Appendix A. Misfit, core radius and stress of a core–shell wire inferred from its lattice strains

A.1 Data and premises

Five straight wires have Si cores of one common radius a and epitaxial SiGe shells of Ge fraction 0.3 and different thickness. Table A1 gives for each wire the outer radius b, as microscopy would yield it, and two lattice strains of the core, as diffraction would yield them: y along the axis and w across it. Both strains refer to unstressed Si. The values are made for this exercise and rounded as data are. Each radius has the standard deviation s_b = 0.1 nm and each strain the standard deviation s = 0.01 %. The fifteen errors are independent and have zero mean.

Table A1. Data made for the exercise.

Wire    b (nm)    y (%)    w (%)
1       10.1      0.42     0.10
2       11.4      0.60     0.12
3       13.6      0.75     0.17
4       16.2      0.88     0.18
5       20.3      0.97     0.22

The unknowns are the misfit of the shell, the radius of the buried core, the Poisson ratio, and the axial and radial stress in the core, each with its standard deviation. They are inferred within a model that has four premises.

(i) Core and shell are concentric circular cylinders, bonded without slip or dislocations. They obey linear elasticity at small strain, without body forces or surface stress.

(ii) Both are assumed isotropic, with the same Young modulus E and the same Poisson ratio ν, where −1 < ν < 1/2.

(iii) Detached from the core, the shell would expand by the linear strain e in every direction. This misfit is the same for all wires. The free strain ε*(r) is thus 0 for r < a and e for a < r < b.

(iv) The outer surface is free of traction. The wire is long and its ends are free: the sections considered lie far from the ends, have a uniform axial strain ε_z and carry no net axial force.

Tension and extension count as positive. All inferred values belong to this model.

A.2 From the parameters to the stresses and strains

In cylindrical coordinates (r, θ, z), axial symmetry leaves a radial displacement u(r), with ε_r = du/dr and ε_θ = u/r. Introduce the Lamé constants λ = Eν/[(1 + ν)(1 − 2ν)] and μ = E/[2(1 + ν)] and the bulk modulus B = E/[3(1 − 2ν)]. For j = r, θ, z, Hooke's law reads

σ_j = λ(ε_r + ε_θ + ε_z) + 2με_j − 3Bε*.   (A1)

Radial equilibrium, dσ_r/dr + (σ_r − σ_θ)/r = 0, then becomes

d/dr[(1/r) d(ru)/dr] = k dε*/dr,   k = 3B/(λ + 2μ) = (1 + ν)/(1 − ν).   (A2)

Let m(r) be the mean of ε* over the disc of radius r. It is zero in the core and e(1 − a²/r²) in the shell. At the surface m(b) = ef, where f = 1 − a²/b² is the area fraction of the shell. The solution of (A2) that is regular on the axis is u = r(C + km/2), with a constant C. Since r dm/dr = 2(ε* − m), the strains are ε_θ = C + km/2 and ε_r = C + k(ε* − m/2). Inserting them in (A1) and writing M = 2μk = E/(1 − ν) gives

σ_r = P − Mm/2,   σ_θ = P + Mm/2 − Mε*,   σ_z = Q − Mε*,   (A3)

with the constants P = λ(2C + ε_z) + 2μC and Q = λ(2C + ε_z) + 2με_z. Because m is continuous at r = a, so are u and σ_r, as the bonded interface requires.

Premise (iv) fixes the two constants. The condition σ_r(b) = 0 gives P = Mef/2. The mean of σ_z over the section is Q − Mef, and it vanishes for Q = Mef. In the core m and ε* are zero, so the stress there is uniform:

σ_z = Eef/(1 − ν),   σ_r = σ_θ = Eef/[2(1 − ν)].   (A4)

The axial stress in the core is twice the radial stress for every shell thickness, and both are tensile for e > 0. The shell balances the axial force with the stress −Me(1 − f).

The strains of the core follow from (A4) and the inverse of Hooke's law:

ε_z = (σ_z − 2νσ_r)/E = ef,   (A5)

ε_r = ε_θ = [(1 − ν)σ_r − νσ_z]/E = ρef,   ρ = (1 − 3ν)/[2(1 − ν)].   (A6)

The transverse strain is the same in every direction across the core. Equation (A5) is therefore the model for y, and (A6) is the model for w.

A.3 Inversion

The modulus E appears in neither (A5) nor (A6), so the strains cannot determine it. A single wire yields ρ and the product ef. Wires of different outer radius separate the two factors, because (A5) is a straight line in x = 1/b²:

ε_z = F(x) = e − qx,   q = ea².   (A7)

The intercept is the misfit, and the line crosses zero at x = 1/a².

We fit (A7) by unweighted least squares. Sums run over the n = 5 wires, and x̄ is the mean of the xᵢ. With the coefficients

dᵢ = (xᵢ − x̄)/Σⱼ(xⱼ − x̄)²,   cᵢ = 1/n − x̄dᵢ,

the normal equations have the solution

e = Σcᵢyᵢ,   q = −Σdᵢyᵢ,   a = √(q/e).   (A8)

The coefficients obey Σcᵢ = 1 and Σdᵢ = 0. The data give e = 1.156 % and q = 0.741 nm², hence a = 8.01 nm.

By (A5) and (A6), w = ρy whatever the radii. Minimising Σ(wᵢ − ρyᵢ)² and solving the definition of ρ for ν gives

ρ = Σyᵢwᵢ/S,   S = Σyᵢ²,   ν = (1 − 2ρ)/(3 − 2ρ).   (A9)

The results are ρ = 0.218 and ν = 0.220.

The strains y and w of Table A1 lie close to the lines F(x) and ρF(x), drawn in the figure against x = 1/b² with e, q and ρ at their fitted values. The axial line reaches the misfit e = 1.156 % at x = 0, the limit of an infinitely thick shell, and both lines vanish at x = 1/a² = 0.0156 nm⁻², where the shell has no thickness. The misfit and the core radius thus come from extrapolating to opposite sides of the range covered by the five wires.

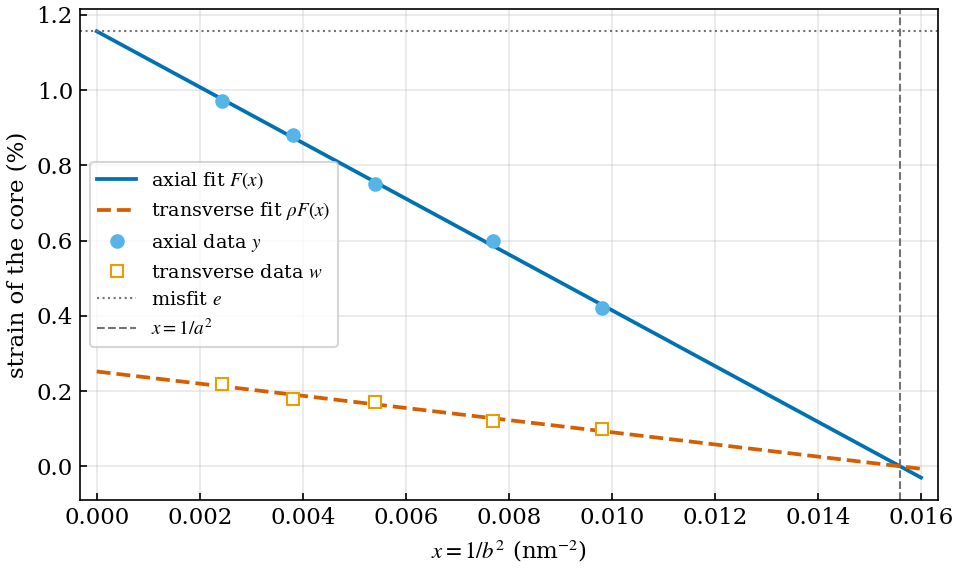

Conversion to stress needs one modulus from outside the data. In a cubic crystal the sum of the normal stresses is C₁₁ + 2C₁₂ times the sum of the normal strains, so B = (C₁₁ + 2C₁₂)/3. The compiled values for Si (Oses 2018), C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa, give B = 97.84 GPa. We assume this bulk modulus for core and shell, which makes E = 3B(1 − 2ν) = 164 GPa.

By (A4), the sum of the normal stresses in the core is 2σ_z. By (A5) and (A6), the sum of the normal strains is (1 + 2ρ)F. The core stress of a wire with outer radius b is therefore

σ_z = 2σ_r = (3B/2)(1 + 2ρ)F(1/b²).   (A10)

A.4 Propagation of the random errors

Errors are carried to first order, with B held fixed. Their coefficients are evaluated with the data and the estimates in place of the true values, which alters the propagated errors in second order.

An error δyᵢ moves point i off the line (A7) by δyᵢ. An error δbᵢ assigns the point to a radius at which the line is higher by gᵢδbᵢ, where gᵢ = dε_z/db = 2q/bᵢ³. The net displacement and its variance are

ηᵢ = δyᵢ − gᵢδbᵢ,   vᵢ = s² + gᵢ²s_b².   (A11)

The standard deviation √vᵢ falls from 0.018 % for wire 1 to 0.010 % for wire 5. The largest residual of the line, in units of its own √vᵢ, is 1.0.

The estimates e and q are linear in the ordinates, so δe = Σcᵢηᵢ and δq = −Σdᵢηᵢ. From a² = q/e it follows that

δa/a = (δq/q − δe/e)/2 = Σhᵢηᵢ,   hᵢ = −(dᵢ/q + cᵢ/e)/2.

The ηᵢ are independent of one another, and therefore

s_e² = Σcᵢ²vᵢ,   s_a² = a²Σhᵢ²vᵢ,   cov(e, a) = aΣcᵢhᵢvᵢ.   (A12)

For the strain ratio, variation of (A9) about wᵢ = ρyᵢ gives

δρ = Σyᵢ(δwᵢ − ρδyᵢ)/S,   s_ρ² = s²(1 + ρ²)/S.   (A13)

Each difference δwᵢ − ρδyᵢ has the standard deviation s√(1 + ρ²). In this unit the largest residual of the fit w = ρy is 1.2. The errors of the radii do not enter (A13). Since dν/dρ = −4/(3 − 2ρ)², the Poisson ratio has the standard deviation

s_ν = 4s_ρ/(3 − 2ρ)².   (A14)

With one standard deviation as the uncertainty, the inferred parameters are

e = (1.156 ± 0.013) %,
a = (8.01 ± 0.09) nm,
ρ = 0.218 ± 0.006,
ν = 0.220 ± 0.004.

The correlation coefficient of e and a is 0.81. Its positive sign means that a fit which overestimates the misfit tends to overestimate the core radius too. The second error lowers f, so the two partly cancel in the product ef.

A.5 The stresses and their errors

At a prescribed x the fitted axial strain is F = ΣLᵢyᵢ, with Lᵢ = cᵢ + xdᵢ. Its error δF = ΣLᵢηᵢ has the variance ΣLᵢ²vᵢ, which contains the correlation of e and a. Equation (A10) gives

δσ_z/σ_z = δF/F + 2δρ/(1 + 2ρ).   (A15)

The two terms are correlated, because the δyᵢ enter both. From (A11) and (A13),

cov(F, ρ) = −ρs²ΣLᵢyᵢ/S = −ρs²F/S.

The relative variance of the stress is thus the sum of ΣLᵢ²vᵢ/F², of 4s²(1 + ρ²)/[(1 + 2ρ)²S] and of the cross term −4ρs²/[(1 + 2ρ)S]. Combining the last two gives

(s_σ/σ_z)² = ΣLᵢ²vᵢ/F² + 4s²(1 − ρ − ρ²)/[(1 + 2ρ)²S].   (A16)

The radial stress has the same relative error. Table A2 evaluates (A10) and (A16) at three prescribed outer radii. Its last row is the limit x → 0, in which f → 1 and the axial stress tends to σ₀ = Ee/(1 − ν).

Table A2. Inferred tensile stresses in the core of the model wire.

b (nm)    f        σ_z (GPa)        σ_r (GPa)
10        0.359    0.874 ± 0.029    0.437 ± 0.015
14        0.673    1.639 ± 0.016    0.820 ± 0.008
20        0.840    2.046 ± 0.022    1.023 ± 0.011
∞         1        2.436 ± 0.032    1.218 ± 0.016

The relative error is 3.3 % at b = 10 nm and 1.0 % at b = 14 nm. The second term of (A16) is independent of b, so the difference comes from the first. For the thinner shell the strain F is smaller and its variance is larger.

A.6 Errors common to all wires

Suppose that a wrong magnification multiplies all radii by 1 + κ. Every xᵢ is then divided by (1 + κ)², the cᵢ are unchanged, and q is multiplied by (1 + κ)². The inferred core radius takes the factor 1 + κ, while e, ν and σ₀ keep their values.

Suppose instead that a wrong reference spacing for unstressed Si adds a small offset Δ to every yᵢ and wᵢ. With Σcᵢ = 1, Σdᵢ = 0 and (A13), the shifts are

δe = Δ,   δa/a = −Δ/(2e),   δρ = (1 − ρ)ΔΣyᵢ/S.   (A17)

For Δ = s the core radius changes by −0.035 nm and the Poisson ratio by −0.0061. By (A15) at x = 0, the stress σ₀ rises by 2.3 %, which exceeds its random error of 1.3 %. Repeating the whole set of measurements divides the random variances by the number of repetitions and leaves the shifts (A17) as they are.

A.7 Testing the factor of two

For a core with ε_r = ε_θ = ρε_z and no free strain, (A1) gives, without use of the boundary conditions,

Λ = σ_z/σ_r = (1 − ν + 2νρ)/(ρ + ν).   (A18)

Setting Λ = 2 and solving for ν returns the last relation of (A9). The inversion has therefore used the factor of two, and a test of that factor needs a Poisson ratio that is independent of the strain data.

For this purpose assume the Voigt average of the Si constants. With the compiled C₄₄ = 79.51 GPa (Oses 2018), its shear modulus is μ_V = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa, and its Poisson ratio is ν_V = (3B − 2μ_V)/[2(3B + μ_V)] = 0.218. At fixed ν, (A18) has the derivative

∂Λ/∂ρ = −(1 + ν)(1 − 2ν)/(ρ + ν)²,

whose magnitude, multiplied by s_ρ, is the standard deviation of Λ. With ν = ν_V the data of Table A1 give Λ = 2.014 ± 0.022, which agrees within one standard deviation with the ratio 2 of (A4).